# Josephson inequality and the Ising chain

**Problem.** (a) Derive $d\nu\ge 2-\alpha$ from a lower bound on the free energy per correlation volume. (b) Prove that bound for the Ising chain and find its exponents. (c) Obtain the inequality below $T_c$. (d) Compare with the three-dimensional Ising model, using the assumed exponents $\nu$ = 0.630 and $\alpha$ = 0.110.

## (a) General statement

Measure lengths in lattice spacings. Let $t\to0^+$ be the distance from the critical point in $d$ dimensions. Suppose the singular free energy per site and the correlation length obey

$$\frac{|f_s|}{k_BT}\simeq A\,t^{2-\alpha},\qquad \xi\simeq\xi_0\,t^{-\nu},$$

with $A,\xi_0>0$. Then

$$Q\equiv\frac{|f_s|\,\xi^d}{k_BT}\simeq A\,\xi_0^d\,t^{2-\alpha-d\nu}.$$

The premise is $Q\ge c>0$ for small $t$, with $c$ constant. A positive power of $t$ would violate it, so

$$\boxed{d\nu\ge2-\alpha}$$

Equality (hyperscaling) corresponds to a finite limit of $Q$, strict inequality to a diverging $Q$.

## (b) Two-state transfer matrix

Take $H=-J\sum_i s_is_{i+1}$ on a ring of $N$ spins $s_i=\pm1$, with $J>0$. Set $K=J/k_BT$ and $t=e^{-2K}$. The transfer matrix and its eigenvalues are

$$V=\begin{pmatrix}e^{K}&e^{-K}\\e^{-K}&e^{K}\end{pmatrix},\qquad\lambda_\pm=e^K(1\pm t).$$

The partition function is $\lambda_+^N+\lambda_-^N$, and the spin operator exchanges the eigenvectors $(1,\pm1)$. For $N\to\infty$ and $r\ge0$, therefore,

$$f=-J-k_BT\ln(1+t),\qquad\langle s_0s_r\rangle=\left(\frac{\lambda_-}{\lambda_+}\right)^r=e^{-r/\xi}.$$

The length $\xi$ diverges at $T=0$. By convention, $t$ measures the distance from this critical point, $f_s=f+J$, and $\alpha$ is defined through $f_s$ as in (a). With $d=1$,

$$\frac1\xi=\ln\frac{1+t}{1-t},\qquad Q=\frac{\ln(1+t)}{\ln[(1+t)/(1-t)]}.$$

The numerator is at least $t/(1+t)$. The denominator lies between $2\ln(1+t)$ and $2t/(1-t)$. Since $(1-t)/(1+t)=\tanh K$,

$$\tfrac12\tanh K\le Q\le\tfrac12 .$$

This proves the premise of (a): for $K\ge1$ it holds with $c$ = 0.381.

| $K$ | $\xi$ | $\lvert f_s\rvert/k_BT$ | $\frac12\tanh K$ | $Q$ |
|---|---|---|---|---|
| 1 | 3.67 | 0.127 | 0.3808 | 0.4661 |
| 2 | 27.3 | 0.0181 | 0.4820 | 0.4954 |
| 3 | 202 | 0.00248 | 0.4975 | 0.4994 |

As $t\to0$, $|f_s|/k_BT\simeq t$ and $\xi\simeq1/(2t)$. Hence

$$\boxed{d\nu=1=2-\alpha,\qquad Q\to\tfrac12}$$

The chain satisfies the Josephson inequality as an equality. Choosing $t^p$ with $p>0$ as the distance divides both sides by $p$ and preserves this result.

The bounds $\tfrac12\tanh K\le Q\le\tfrac12$, which prove the premise of (a), are plotted together with the exact $Q$ against the coupling $K$. As $K$ grows and the chain approaches its critical point at $T=0$, the lower bound rises to meet the upper one and squeezes $Q$ to the finite limit $\tfrac12$ that marks hyperscaling. At $K$ = 2, where $\xi$ is 27.3 lattice spacings, $Q$ has already reached 0.4954.

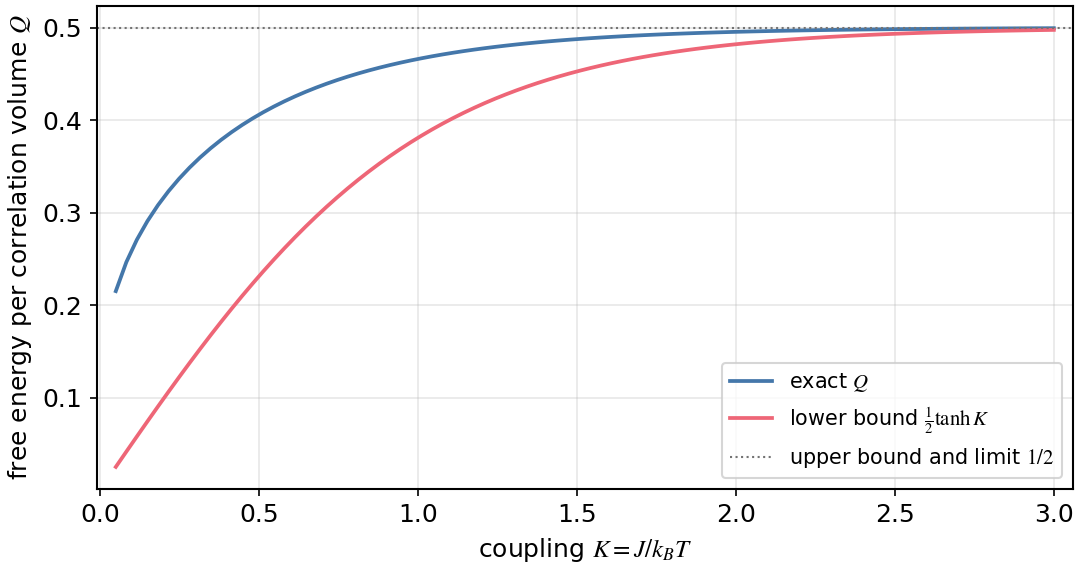

## (c) Ordered side

For a magnet with $T_c>0$, put $t=1-T/T_c$. Suppose that in zero field $\xi\propto t^{-\nu'}$ and, per site, the magnetisation is $m\propto t^\beta$, the susceptibility $\chi\propto t^{-\gamma'}$ and the specific heat $C\propto t^{-\alpha'}$, with positive exponents.

Take as a premise that the relative fluctuation in a correlation volume,

$$\frac{k_BT\chi}{m^2\xi^d}\propto t^{d\nu'-\gamma'-2\beta},$$

stays bounded. Its exponent is then nonnegative. Thermodynamic stability requires $C\ge T(\partial m/\partial T)^2/\chi$, whose right side scales as $t^{2\beta-2+\gamma'}$. This gives Rushbrooke's inequality $\gamma'+2\beta\ge2-\alpha'$. Together,

$$d\nu'\ge\gamma'+2\beta\ge2-\alpha'.$$

## (d) Three dimensions

The assumed exponents give $3\nu$ = 1.890 and $2-\alpha$ = 1.890. With these values the inequality is saturated and $Q$ tends to a constant, as in the chain. If also $\nu'=\nu$ and $\alpha'=\alpha$, the two bounds of (c) coincide and fix $\gamma'+2\beta$ = 1.890.